## Carrier screening in the Frenkel recombination coefficient

**Where the assumption enters.** I take dilute, singly charged interstitials and vacancies with charges $\pm q$, where $q$ is the elementary charge, in a continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Their relative diffusivity is $D=D_I+D_V$, they recombine without a barrier at separation $r_c$, and the rate per volume is $k_rC_IC_V$. For a pair energy $U(r)$ vanishing at infinity, the steady inward current of interstitials toward one vacancy is

$$J=4\pi r^2D\,e^{-U/k_BT}\frac{d}{dr}\left(Ce^{U/k_BT}\right).$$

Since $J$ is independent of $r$, integration with $C(r_c)=0$ and $C(\infty)=C_I$ gives

$$k_r=\frac{J}{C_I}=4\pi D\left[\int_{r_c}^\infty e^{U/k_BT}\,\frac{dr}{r^2}\right]^{-1}.\tag{1}$$

The assumption I examine is that the attraction is unscreened: $U/k_BT=-r_O/r$, with $r_O=q^2/(4\pi\varepsilon k_BT)$. Inserted in (1), it yields

$$k_0=\frac{4\pi Dr_O}{1-e^{-r_O/r_c}},$$

which tends to the neutral value $4\pi Dr_c$ as $r_O\to0$.

**Dropping it.** I add nondegenerate electrons and holes of mean densities $n$ and $p$ in an overall neutral crystal. I take them to follow the defects instantly and to respond linearly to the potential $\phi$, so the induced charge density is $-q^2(n+p)\phi/k_BT$. Away from a defect, Poisson's equation becomes $\nabla^2\phi=\phi/\lambda^2$, and its decaying solution gives

$$\frac{U}{k_BT}=-\frac{r_O}{r}e^{-r/\lambda},\qquad \lambda^{-2}=\frac{q^2(n+p)}{\varepsilon k_BT}=4\pi r_O(n+p).$$

With $u=r_O/r$, $a=r_O/r_c$ and $\delta=r_O/\lambda$, equation (1) reads

$$k_r=\frac{4\pi Dr_O}{S(\delta)},\qquad S(\delta)=\int_0^a e^{-u}e^{w}\,du,\qquad w=u\left(1-e^{-\delta/u}\right).\tag{2}$$

Here $w$ is the amount, in units of $k_BT$, by which screening lifts the potential well. Because $0<w<\delta$, I have $S(0)<S(\delta)<e^\delta S(0)$, and hence

$$1-\delta<e^{-\delta}<\frac{k_r}{k_0}<1.\tag{3}$$

**First correction.** As $\delta\to0$, the quotient $(e^w-1)/\delta$ stays bounded and tends to 1 at every $u>0$. Dominated convergence then gives $S(\delta)=S(0)[1+\delta+o(\delta)]$, so

$$\boxed{k_r=k_0\left[1-\delta+o(\delta)\right],\qquad \delta=\sqrt{4\pi r_O^3(n+p)}.}$$

The relative correction at this order is independent of $r_c$ and $D$, and grows as the square root of the carrier density.

**Size in silicon.** I consider an overall neutral pair, one defect of each sign, at 700 °C. I use $\varepsilon_r$ = 11.7 (compiled room-temperature value, Ioffe Institute) and assume it holds at this temperature. For the capture radius of one bond length I assume 0.24 nm, and for the carriers I assume $n=p$ = 1.0 × 10¹⁸ cm⁻³. The results therefore belong to this model.

These inputs give $r_O$ = 1.47 nm, $\lambda$ = 5.21 nm and $\delta$ = 0.282.

| Case | $k_r/4\pi D$ (nm) | $k_r/k_0$ |
|---|---|---|
| Unscreened attraction | 1.47 | 1 |
| Screened, first order | 1.06 | 0.718 |
| Screened, quadrature of (2) | 1.19 | 0.812 |
| Uncharged defects | 0.24 | 0.163 |

The first correction lowers the coefficient by 28%, while the full integral lowers it by 19%; the first-order term overstates the loss, as (3) requires. The Coulomb enhancement over uncharged defects falls from a factor of 6.13 to 4.98.

By (3), the fractional loss is less than $\delta$. Within the linear screening model, $k_r$ thus lies less than one tenth below $k_0$ whenever $\delta\le1/10$, which at this temperature means $n+p\le$ 2.5 × 10¹⁷ cm⁻³.

How far in carrier density does the first correction remain a good guide? I plot $k_r/k_0$ from the quadrature of (2), the lower bound $e^{-\delta}$ and the first-order result $1-\delta$ against $n=p$, holding the temperature at 700 °C, $\varepsilon_r$ = 11.7 and $r_c$ = 0.24 nm. The three curves stay close up to $\delta=1/10$, marked at $n=p$ = 1.3 × 10¹⁷ cm⁻³; at higher densities the full result falls more slowly than the other two, and the first-order term increasingly overstates the loss.

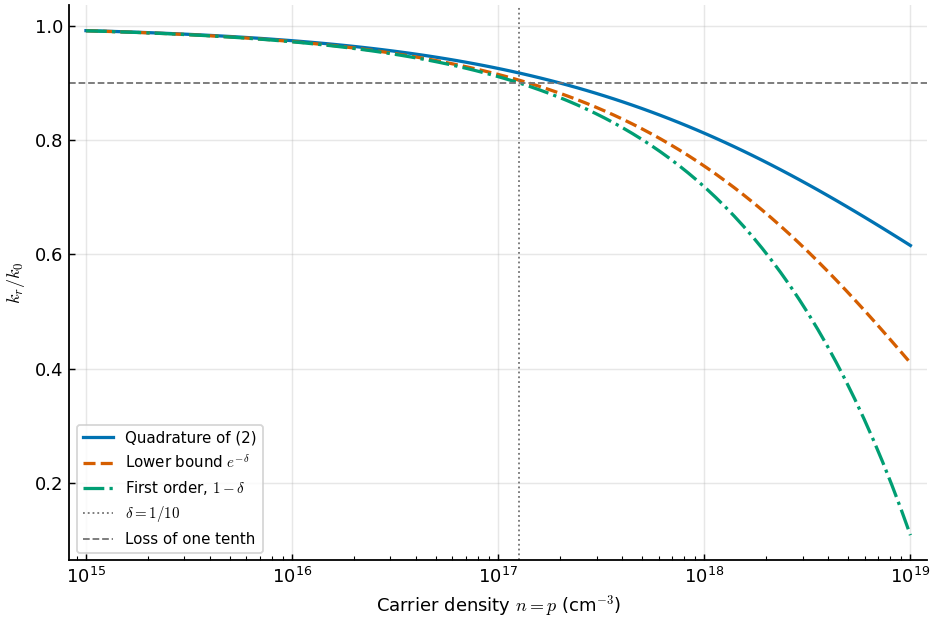

